## Diffusion domain model of microdisc arrays and partially blocked electrodes

**Premises and conventions.** An inert plane $z=0$ carries flat active discs of radius $a$, flush with the plane. Each disc sits at the centre of a circular cell of radius $R$, whose area $\pi R^2$ is the plane area per disc. By premise no flux crosses the cell wall $r=R$. The reactant moves by diffusion alone, with constant diffusivity $D$, in the half-space $z>0$. It is consumed on the disc at the rate $q=kc$ per unit area, first order and irreversible. $Q=\int q\,dA$ is the consumption per disc, $J=Q/(\pi R^2)$ the flux per unit area of the whole plane, and $\varepsilon=a/R$.

### 1. Steady field in a cell

Far from the plane the steady concentration is linear, $c\to c_0+Jz/D$. The apparent rate constant is defined by $J=k_{app}c_0$. Write

$$c=c_0+\frac{Jz}{D}-\int q(\mathbf r')\,N(\mathbf r,z;\mathbf r')\,dA',$$

where $N$ is harmonic, has no flux through the wall, vanishes as $z\to\infty$, and satisfies $-D\,\partial_zN=\delta(\mathbf r-\mathbf r')-1/(\pi R^2)$ at $z=0$. Then $D\,\partial_zc=J+q-J=q$ on the disc and $D\,\partial_zc=J-J=0$ on the inert plane, as required.

The cross-sectional mean of $N$ is linear in $z$ and vanishes far away, so it is zero at every $z$. Hence $c_0$ is also the cross-sectional mean of $c$ at $z=0$. Green's theorem for two such fields, with their zero means, gives the symmetry $N(\mathbf r;\mathbf r')=N(\mathbf r';\mathbf r)$ on the plane.

**Sink at the cell centre.** Let $\rho=\sqrt{r^2+z^2}$. Start from

$$\frac1\rho=\frac2\pi\int_0^\infty K_0(qr)\cos(qz)\,dq,$$

in which $q$ is a wavenumber. Adding $I_0(qr)K_1(qR)/I_1(qR)$ to $K_0(qr)$ cancels the radial derivative at $r=R$. The added term grows as $2/(q^2R^2)$ for $q\to0$, so a constant is subtracted:

$$\phi=\frac2\pi\int_0^\infty\left\{\cos(qz)\left[K_0(qr)+I_0(qr)\frac{K_1(qR)}{I_1(qR)}\right]-\frac{2}{q^2R^2}\right\}dq .$$

With $\int_0^\infty(1-\cos qz)\,q^{-2}dq=\pi|z|/2$ this equals $-2|z|/R^2$ plus

$$\frac2\pi\int_0^\infty\cos(qz)\left[K_0(qr)+I_0(qr)\frac{K_1(qR)}{I_1(qR)}-\frac{2}{q^2R^2}\right]dq .$$

For $0<r<R$ the bracket is bounded at small $q$, because the logarithms of its first two terms cancel, and it is integrable at large $q$. By the Riemann–Lebesgue lemma the integral vanishes as $|z|\to\infty$. Therefore $N=(\phi+2z/R^2)/(2\pi D)$ for $z\ge0$: the singularity $1/(2\pi D\rho)$ carries unit flow into the half-space, and the mirror symmetry of $\phi$ supplies the flux condition elsewhere on the plane.

Near the sink, on $z=0$, $\phi=1/\rho-\kappa/R+O(\rho^2/R^3)$, with

$$\kappa=\frac2\pi\int_0^\infty\left[\frac2{x^2}-\frac{K_1(x)}{I_1(x)}\right]dx=\frac2\pi\int_0^\infty\left[\frac4{x^2}-\frac1{I_1(x)^2}\right]dx .$$

The second form follows by parts from $(K_1/I_1)'=-1/(xI_1^2)$; the boundary terms vanish. Numerical integration gives $\kappa=$ 2.214.

For a sink elsewhere on the disc, the part of $N$ beyond $1/(2\pi D|\mathbf r-\mathbf r'|)$ is smooth in both positions. Rotation symmetry forbids linear terms, so for two points of the disc

$$N=\frac1{2\pi D}\left[\frac1{|\mathbf r-\mathbf r'|}-\frac\kappa R+O\!\left(\frac{a^2}{R^3}\right)\right].\tag{1}$$

### 2. Constriction resistance for fast reaction

Let $W=c_0/Q$ be the resistance of a cell. For $k\to\infty$, $c=0$ on the disc. Try the unit-flow distribution

$$q_0(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}} .$$

To sum $q_0/|\mathbf r-\mathbf r'|$ at a point of the disc, use polar coordinates about that point; the area element cancels the distance. On a chord of half-length $h$ through the point, $a^2-r'^2=h^2-x^2$, with $x$ measured from the chord's midpoint. Each chord contributes $\int_{-h}^{h}dx/\sqrt{h^2-x^2}=\pi$, and the chord directions span an angle $\pi$. The sum is $\pi^2/(2\pi a)=\pi/(2a)$ at every point of the disc. With (1),

$$\int Nq_0\,dA'=\frac1{4Da}-\frac{\kappa}{2\pi DR}+O\!\left(\frac{a^2}{DR^3}\right).$$

The true unit-flow distribution $q_\infty$ obeys $\int Nq_\infty\,dA'=W_\infty$ on the disc, and $q_\infty\ge0$ by the maximum principle. Multiply the last result by $q_\infty$ and integrate. By the symmetry of $N$ the left side becomes $W_\infty$, so that

$$W_\infty=\frac1{4Da}\left[1-\beta\varepsilon+O(\varepsilon^3)\right],\qquad \beta=\frac{2\kappa}{\pi}=\text{1.409} .\tag{2}$$

### 3. Finite reaction rate

For finite $k$ the unit-flow distribution $\hat q=q/Q$ satisfies $\hat q/k+\int N\hat q\,dA'=W$ on the disc. Define

$$E[p]=\frac1k\int p^2\,dA+\iint p\,N\,p'\,dA\,dA'.$$

Multiplying the disc equation by $\hat q$ and integrating gives $E[\hat q]=W$. For any other $p$ with $\int p\,dA=1$, put $\delta=p-\hat q$, so that $\int\delta\,dA=0$. Then

$$E[p]=W+2W\int\delta\,dA+E[\delta]=W+E[\delta]\ge W .$$

The inequality holds because the double integral in $E[\delta]$ equals $D\int|\nabla v|^2dV$ for the field $v=\int N\delta\,dA'$. Thus $W$ is the minimum of $E$.

*Lower bound.* The minimum of a sum is at least the sum of the separate minima. The first is $1/(\pi a^2k)$ by the Cauchy–Schwarz inequality; the second is $W_\infty$.

*Upper bound.* Insert the uniform distribution $p=1/(\pi a^2)$. At the rim of a uniform disc of radius $s$ and unit density, the sum of inverse distances is $\int_{-\pi/2}^{\pi/2}2s\cos\theta\,d\theta=4s$. Building the disc from rings gives

$$\iint\frac{dA\,dA'}{|\mathbf r-\mathbf r'|}=2\int_0^a4s\,(2\pi s)\,ds=\frac{16\pi a^3}{3},$$

so the diffusive part of $E$ is $8/(3\pi^2Da)-\kappa/(2\pi DR)$, up to $O(a^2/(DR^3))$.

Since $1/k_{app}=\pi R^2W$, both bounds combine into

$$\boxed{\frac1{k_{app}}=\frac{R^2}{a^2k}+\frac{\pi R^2}{4Da}\left[\sigma-\beta\varepsilon+O(\varepsilon^3)\right],\qquad 1\le\sigma\le\frac{32}{3\pi^2}=\text{1.081}}\tag{3}$$

The choice $\sigma=1$ is the series formula: reaction resistance plus the constriction resistance of an equiconcentration disc. By (2) it holds for $k\to\infty$; for finite $k$ it gives a lower bound on $1/k_{app}$, up to the stated order.

### 4. Planar transient and crossover

Let the concentration be $c_b$ everywhere at $t=0$, when the reaction starts. Averaging the diffusion equation over the cell's cross-section removes the radial term, since no flux crosses the wall. The mean $\bar c(z,t)$ therefore obeys

$$\partial_t\bar c=D\,\partial_z^2\bar c,\qquad D\,\partial_z\bar c\,|_{z=0}=J .$$

Transverse modes $J_0(\lambda_nr/R)$ with $J_1(\lambda_n)=0$ relax at least as fast as $1/\tau$, where $\tau=R^2/(D\lambda_1^2)$ and $\lambda_1=$ 3.832. The model's closure is that the transverse field follows $J$ as in the steady state. It is adopted from $t=0$ on and read at $t\gg\tau$. As $c_0$ is the mean at $z=0$, the closure reads $J=k_{app}\,\bar c(0,t)$. The solution is

$$\frac{\bar c}{c_b}=\operatorname{erf}\frac{z}{2\sqrt{Dt}}+\exp\!\left(\frac{k_{app}z}{D}+\frac{k_{app}^2t}{D}\right)\operatorname{erfc}\!\left(\frac{z}{2\sqrt{Dt}}+k_{app}\sqrt{\frac tD}\right),$$

$$J=k_{app}c_b\,e^{\theta^2}\operatorname{erfc}\theta,\qquad\theta=k_{app}\sqrt{t/D}.\tag{4}$$

For $\theta\ll1$, $J\to k_{app}c_b$. With $k\to\infty$ and $\varepsilon\to0$ this is $4Dac_b$ per disc, the flow to an independent disc. For $\theta\gg1$, $J\to c_b\sqrt{D/(\pi t)}$, the Cottrell flux of a fully active plane. The two asymptotes cross at

$$t_\times=\frac{D}{\pi k_{app}^2}\;\xrightarrow{\;k\to\infty\;}\;\frac{\pi R^4}{16Da^2}\left[1-\beta\varepsilon+O(\varepsilon^3)\right]^2 .\tag{5}$$

For sparse discs the leading term is $\pi R^4/(16Da^2)$. Its ratio to $\tau$ is $\pi\lambda_1^2/(16\varepsilon^2)$, which grows without limit as $\varepsilon\to0$, so the crossover then lies in the range $t\gg\tau$.

### 5. Illustration: platinum contact pads in an oxide film

Consider a model wafer with circular platinum contact pads, flush with an inert oxide film, under an electrolyte. The assumed parameters are $a=$ 50 nm, $R=$ 1000 nm, $D=$ 10⁻⁹ m²/s, $k=$ 2 cm/s and $c_b=$ 1 mol/m³, with one electron transferred per reacting ion. The $O(\varepsilon^3)$ terms are dropped.

In (3) the reaction term is 2.00 × 10⁴ s/m and the constriction term with $\sigma=1$ is 1.46 × 10⁴ s/m. The series formula gives $k_{app}=$ 28.9 µm/s; the other limit of $\sigma$ gives 27.9 µm/s.

| Quantity | Value |
|---|---|
| $\tau$ | 0.0681 ms |
| $t_\times$ from (5), with $\sigma=1$ and the finite $k$ | 0.381 s |
| $t_\times$ for $k\to\infty$, with the $\beta\varepsilon$ term | 0.0679 s |
| Leading term $\pi R^4/(16Da^2)$ | 0.0785 s |

The finite reaction rate thus delays the crossover. At $t=$ 1 s, (4) gives a current density $FJ$ of 1.26 A/m² for $\sigma=1$ and 1.24 A/m² for the other limit, against a Cottrell value of 1.72 A/m². The pads cover a fraction $\varepsilon^2=$ 0.00250 of the plane, yet at this time the model array carries more than half the current of a fully active plane under diffusion control.

When does the model array begin to behave like a fully active plane? The plot shows the current density $FJ$ from (4) against time for $\sigma=1$, with $a=$ 50 nm, $R=$ 1000 nm, $D=$ 10⁻⁹ m²/s, $k=$ 2 cm/s and $c_b=$ 1 mol/m³ held fixed, together with its two asymptotes. These cross at $t_\times=$ 0.381 s, but the change is gradual: the curve leaves the plateau $Fk_{app}c_b$ well before the crossing and approaches the Cottrell line from below only well after it.

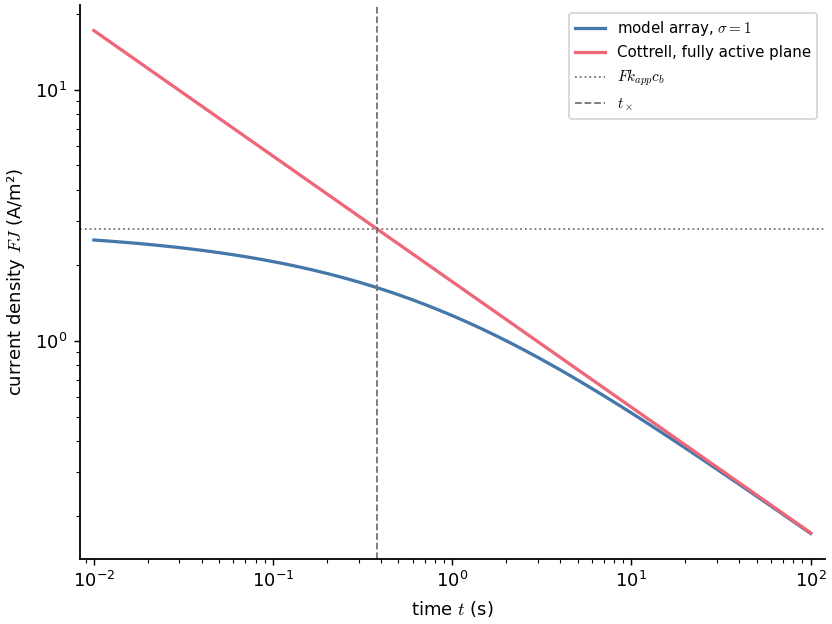

